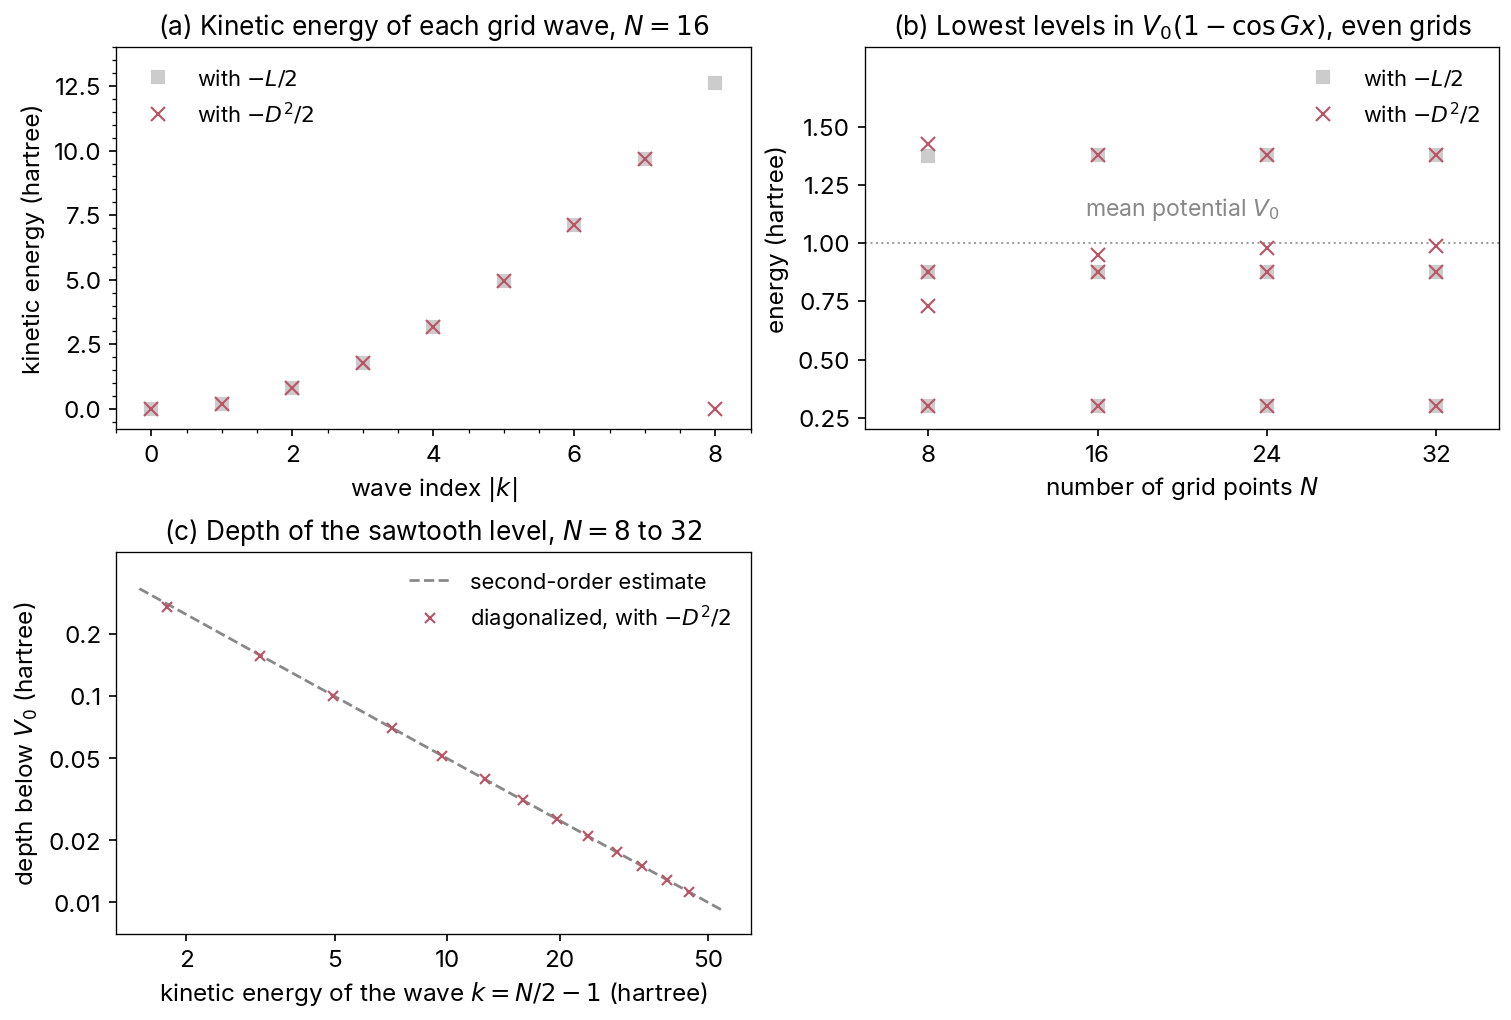

**Claim.** Panel (b) contains a level that belongs to the grid and not to the particle. Its depth $d$ below the mean potential and the kinetic energy $T$ of one free wave are tied together by

$$d\,T\approx\tfrac12V_0^2 .$$

The depth comes from diagonalizing a Hamiltonian with its potential. $T$ can be read from panel (a), where there is no potential at all.

**Setting.** A particle with the electron's mass moves in one dimension in the model potential $V=V_0(1-\cos Gx)$, with $V_0=1$ hartree, in a periodic cell of 10 bohr; $G$ is $2\pi$ divided by the cell length. The grid has an even number $N$ of points $x_j$, and its waves have wave numbers $kG$. The matrices $D$ and $L$ give the first and second derivatives of the Fourier interpolant at the grid points.

The fastest wave, $k=N/2$, is the sawtooth $u_j=(-1)^j/\sqrt N$. Its interpolant is a cosine with every crest and trough on a grid point, so all sampled slopes vanish and $Du=0$. The operator $-D^2/2$ therefore gives it no kinetic energy: this is the stray cross at the lower right of panel (a).

**Derivation.** Let the potential act on the sawtooth. The product $(-1)^j\cos Gx_j$ is itself a grid wave, the cosine with $k=N/2-1$. Call its normalized form $w$. Then

$$Vu=V_0u-\frac{V_0}{\sqrt2}\,w .$$

The sawtooth thus has a single partner, whose kinetic energy is $T=\tfrac12G^2(N/2-1)^2$. The partner in turn couples to $u$ and, with strength $-V_0/2$, to the next cosine, $k=N/2-2$.

Take an eigenvector with amplitudes $s$, $c$ and $t$ on these three waves, and write its energy as $V_0-d$. The eigenvalue equation, projected on $u$ and on $w$, gives

$$d\,s=\frac{V_0}{\sqrt2}\,c,\qquad (T+d)\,c=\frac{V_0}{\sqrt2}\,s+\frac{V_0}{2}\,t .$$

Eliminating $c$ leaves an exact relation:

$$d\,(T+d)=\frac{V_0^2}{2}+\frac{V_0^2}{2\sqrt2}\,\frac ts .$$

For a state that is mostly sawtooth, and for $T\gg V_0$, both $d/T$ and $t/s$ are of order $(V_0/T)^2$. Dropping them gives the claim. $\square$

The right-hand side has a meaning of its own: $V_0^2/2$ is the mean square deviation of this potential from its average. The rougher the potential, the deeper the false level.

**Test 1: from one panel to the next.** For $N=16$ the partner is $|k|=7$. Read its kinetic energy in panel (a) and divide 0.5 by it. Now go down by that amount from the dotted line in panel (b), at $N=16$. You arrive at the one cross in that column without a grey square behind it.

**Test 2: a change of order.** Because the cell is fixed, $T$ depends only on $k$, so panel (a) also serves the coarser grids. In panel (b) the intruder lies below the second true level at $N=8$ and above it at $N=16$. Where does it pass?

The second true level lies about 0.12 hartree below the dotted line. The intruder has this depth when $T\approx0.5/0.12\approx4.2$ hartree. In panel (a) that height falls between $|k|=4$ and $|k|=5$, hence between $N=10$ and $N=12$. Panel (c) shows these two grids as the second and third crosses from the left, and they do lie on opposite sides of a depth of 0.12.

Nothing special happens to the true level as the order changes. It is odd about $x=0$, while the sawtooth is even, so the potential cannot mix them.

**Test 3: the whole series.** On logarithmic axes the claim is a straight line of slope $-1$. Follow the crosses in panel (c) from $T=5$ to $T=50$ hartree, extending their line slightly at the end: the depth falls by the same factor of ten. Any point on that line returns the roughness of the potential. At $T\approx5$, for example, multiply by the depth you read and take the square root; the result is a root-mean-square deviation of about 0.7 hartree.

**Why the line works so far to the left.** At the leftmost cross $T$ is only 1.78 hartree, hardly large compared with $V_0$. One might keep $d$ in the factor $T+d$ and still drop $t$, which amounts to solving the two-wave problem exactly. That gives $d=0.25$ hartree, whereas the dashed line gives 0.28. Look at which of the two the cross is closer to: the cruder formula wins. The exact relation shows why. The extra $d$ on the left makes the level shallower, the positive $t/s$ on the right makes it deeper, and the simple product rule omits both.